## Truncation bound for principal-component timing models

### Premises and conventions

Let $x=(x_1,\dots,x_N)^T$ be the deviations of $N$ process parameters from their means, all expressed in the same unit. Their second moments are finite, and their covariance matrix is $C=\mathrm E[xx^T]$. No Gaussian distribution is assumed. A linear delay model gives the deviation of a delay from its mean as

$$
\delta = a\cdot x=\sum_{i=1}^N a_i x_i ,
$$

where $a$ is a fixed vector of sensitivities and $|a|^2=\sum_i a_i^2$.

The matrix $C$ is symmetric, and $b^TCb=\mathrm E[(b\cdot x)^2]\ge 0$ for every real vector $b$. By the spectral theorem it has orthonormal eigenvectors $u_k$ with real eigenvalues, which are therefore non-negative. They are numbered in descending order:

$$
Cu_k=\lambda_k u_k,\qquad \lambda_1\ge\lambda_2\ge\dots\ge\lambda_N\ge 0 .
$$

The principal components are $z_k=u_k\cdot x$. The truncated model keeps the first $m$ of them, with $1\le m<N$, and sets the others to zero:

$$
x^{(m)}=\sum_{k=1}^m z_k u_k,\qquad \delta_m=a\cdot x^{(m)} .
$$

If $\lambda_m=\lambda_{m+1}$, any orthonormal choice of eigenvectors within the shared eigenspace may be used; the derivation below holds for each choice.

### The variance error

The principal components are uncorrelated, because

$$
\mathrm E[z_kz_l]=u_k^T\,\mathrm E[xx^T]\,u_l=u_k^TCu_l=\lambda_l\,u_k^Tu_l=\lambda_k\delta_{kl}.
$$

Write $c_k=u_k\cdot a$. Since the $u_k$ form an orthonormal basis, $x=\sum_k z_ku_k$, and so

$$
\delta=\sum_{k=1}^N c_kz_k,\qquad \delta_m=\sum_{k=1}^m c_kz_k .
$$

Squaring and averaging removes every cross term:

$$
\sigma^2=\mathrm{Var}\,\delta=\sum_{k=1}^N\lambda_kc_k^2,\qquad
\sigma_m^2=\mathrm{Var}\,\delta_m=\sum_{k=1}^m\lambda_kc_k^2 .
$$

The difference is the contribution of the discarded components,

$$
\sigma^2-\sigma_m^2=\sum_{k=m+1}^N\lambda_kc_k^2 .
$$

Every term is non-negative, so truncation cannot overestimate the variance. For an upper bound, each discarded eigenvalue satisfies $\lambda_k\le\lambda_{m+1}$. Hence

$$
\sigma^2-\sigma_m^2\le\lambda_{m+1}\sum_{k=m+1}^N c_k^2
=\lambda_{m+1}\Big(|a|^2-\sum_{k=1}^m c_k^2\Big),
$$

where the last step uses Parseval's identity $\sum_{k=1}^N c_k^2=|a|^2$. Dropping the subtracted non-negative sum gives the result:

$$
\boxed{\,0\le \sigma^2-\sigma_m^2\le\lambda_{m+1}|a|^2\,}
$$

The standard deviation is consequently bracketed by quantities available from the truncated model and one further eigenvalue:

$$
\sigma_m\le\sigma\le\sqrt{\sigma_m^2+\lambda_{m+1}|a|^2}.
$$

### Sharpness and optimality

The bound is attained. For $a=|a|\,u_{m+1}$, the coefficients are $c_{m+1}=|a|$ and $c_k=0$ otherwise. Then $\sigma_m^2=0$ and $\sigma^2=\lambda_{m+1}|a|^2$. No smaller constant can therefore replace $\lambda_{m+1}$ in a bound valid for all $a$.

Nor can another approximation of the same rank improve the worst case. Let $B$ be any symmetric $N\times N$ matrix of rank at most $m$, used to predict the variance as $a^TBa$. Its null space has dimension at least $N-m$, while the span of $u_1,\dots,u_{m+1}$ has dimension $m+1$. These dimensions add to at least $N+1$, so the two subspaces share a unit vector $b$. For this vector $Bb=0$, and

$$
b^T(C-B)b=b^TCb=\sum_{k=1}^{m+1}\lambda_k(u_k\cdot b)^2
\ge\lambda_{m+1}\sum_{k=1}^{m+1}(u_k\cdot b)^2=\lambda_{m+1}.
$$

The worst error over unit sensitivity vectors is thus at least $\lambda_{m+1}$ for every such $B$, and principal-component truncation achieves this value.

### Illustration: gate length on a 16 by 16 grid

Consider a model die divided into $16\times16$ square cells of pitch $d=$ 0.5 mm. The variable $x_{rs}$ is the gate-length deviation in row $r$ and column $s$, shared by all gates in that cell. The standard deviation of each variable is an assumed $\sigma_L=$ 1 nm. The correlation is assumed to be Gaussian in the distance between cell centres, with an assumed correlation length $\ell=$ 4 mm. With $\eta=d/\ell$,

$$
\mathrm{Cov}(x_{rs},x_{r's'})=\sigma_L^2K_{rr'}K_{ss'},\qquad
K_{ij}=e^{-\eta^2(i-j)^2/2},\quad i,j=1,\dots,16 .
$$

This is an admissible covariance. For a standard normal variable $Z$, $\mathrm E[\cos(Zt)]=e^{-t^2/2}$, so for real $b_i$

$$
\sum_{i,j}b_ib_jK_{ij}=\mathrm E\Big[\Big|\sum_j b_je^{\mathrm i Z\eta j}\Big|^2\Big]\ge0 ,
$$

where upright $\mathrm i$ in the exponent is the imaginary unit.

**Eigenvalues.** Let $Kv_p=\mu_pv_p$, with orthonormal $v_p$ and $\mu_1\ge\mu_2\ge\dots\ge\mu_{16}\ge0$. Applying the covariance to the grid vector with entries $(v_p)_r(v_q)_s$ gives

$$
\sigma_L^2\sum_{r',s'}K_{rr'}K_{ss'}(v_p)_{r'}(v_q)_{s'}
=\sigma_L^2\mu_p\mu_q(v_p)_r(v_q)_s .
$$

These $16^2$ product vectors are orthonormal, so they form a complete set of eigenvectors, with eigenvalues $\sigma_L^2\mu_p\mu_q$. The largest four one-dimensional eigenvalues are:

| $p$ | $\mu_p$ |
|---|---|
| 1 | 12.4 |
| 2 | 3.18 |
| 3 | 0.421 |
| 4 | 0.0355 |

Keep the $m=6$ components with $p+q\le4$. Their smallest eigenvalue is $\sigma_L^2\min(\mu_1\mu_3,\mu_2^2)$, which is at least $\sigma_L^2\mu_2\mu_3$. A discarded pair has $p+q\ge5$. If one index is 1, the other is at least 4, and the product is at most $\mu_1\mu_4$. Otherwise one index is at least 2 and the other at least 3, and the product is at most $\mu_2\mu_3$. The table gives $\mu_1\mu_4<\mu_2\mu_3$. The six retained components are therefore the leading ones, and

$$
\lambda_7=\sigma_L^2\mu_2\mu_3 .
$$

Its value is 1.34 nm².

**A path along the first row.** Let a path contain one gate in each cell of row 1, each with an assumed delay sensitivity $g=$ 0.5 ps/nm. Then $a_{rs}=g\,\delta_{r1}$ and $|a|^2=16g^2$. Because $K_{11}=1$, the full variance is

$$
\sigma^2=g^2\sigma_L^2\sum_{s,s'=1}^{16}K_{ss'}
=g^2\sigma_L^2\Big[16+2\sum_{k=1}^{15}(16-k)e^{-\eta^2k^2/2}\Big],
$$

since each separation $k\ge1$ occurs in $2(16-k)$ ordered pairs. The projection of $a$ on a product eigenvector is $g(v_p)_1S_q$, with $S_q=\sum_s(v_q)_s$. The six-component variance is therefore

$$
\sigma_6^2=g^2\sigma_L^2\sum_{p+q\le4}\mu_p\mu_q\,(v_p)_1^2S_q^2 .
$$

The results are:

| Quantity | Value |
|---|---|
| full variance $\sigma^2$ | 48.93 ps² |
| six-component variance $\sigma_6^2$ | 48.54 ps² |
| actual underestimate $\sigma^2-\sigma_6^2$ | 0.394 ps² |
| bound $\lambda_7\lvert a\rvert^2=16g^2\sigma_L^2\mu_2\mu_3$ | 5.35 ps² |

The underestimate is positive and lies below the bound. In terms of standard deviation, the truncated model gives 6.967 ps, the full model gives 6.995 ps, and the guaranteed upper limit is 7.341 ps.

Bracketing the standard deviation by $\sigma_m\le\sigma\le\sqrt{\sigma_m^2+\lambda_{m+1}|a|^2}$ is shown here for the same path and $m=6$ as the correlation length $\ell$ varies, with $d=$ 0.5 mm, $\sigma_L=$ 1 nm and $g=$ 0.5 ps/nm held fixed. The full result lies between the two limits, which are far apart when $\ell$ is short and close together when it is long.

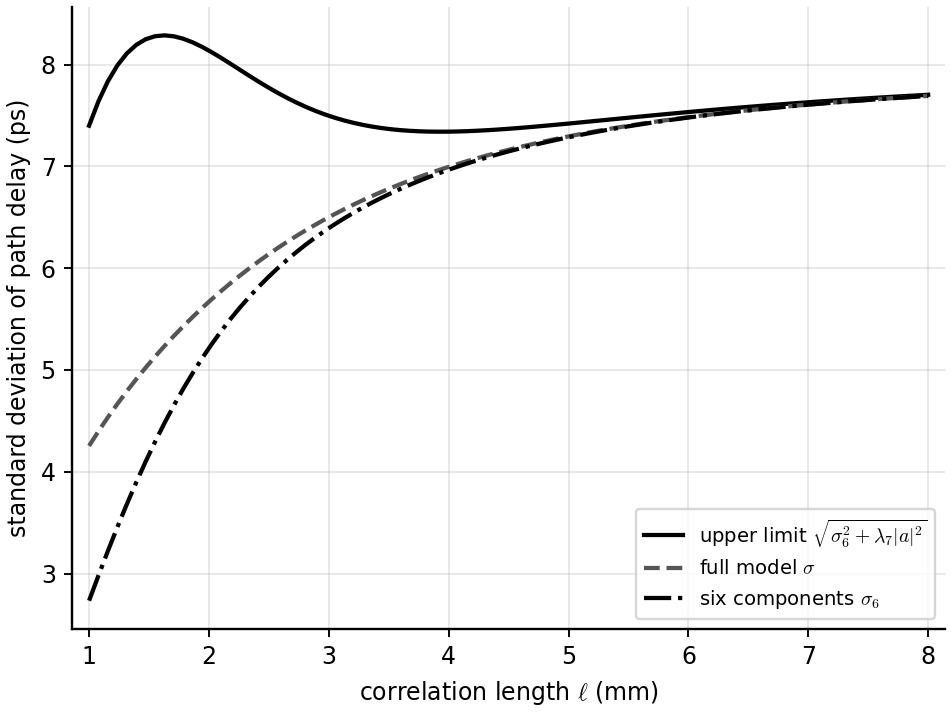

**The worst sensitivity vector.** The six components carry 98.4 % of the summed variance $\mathrm{tr}\,C=16^2\sigma_L^2$. This fraction does not limit the relative error of an individual delay. Take $a_{rs}=4g(v_2)_r(v_3)_s$, which has the same norm as the path above. Such a vector has entries of both signs, as can the sensitivity of a difference between two path delays. Its true standard deviation is $\sqrt{\lambda_7}\,|a|=$ 2.31 ps, whereas the six-component model assigns it zero. The variance error then equals the bound.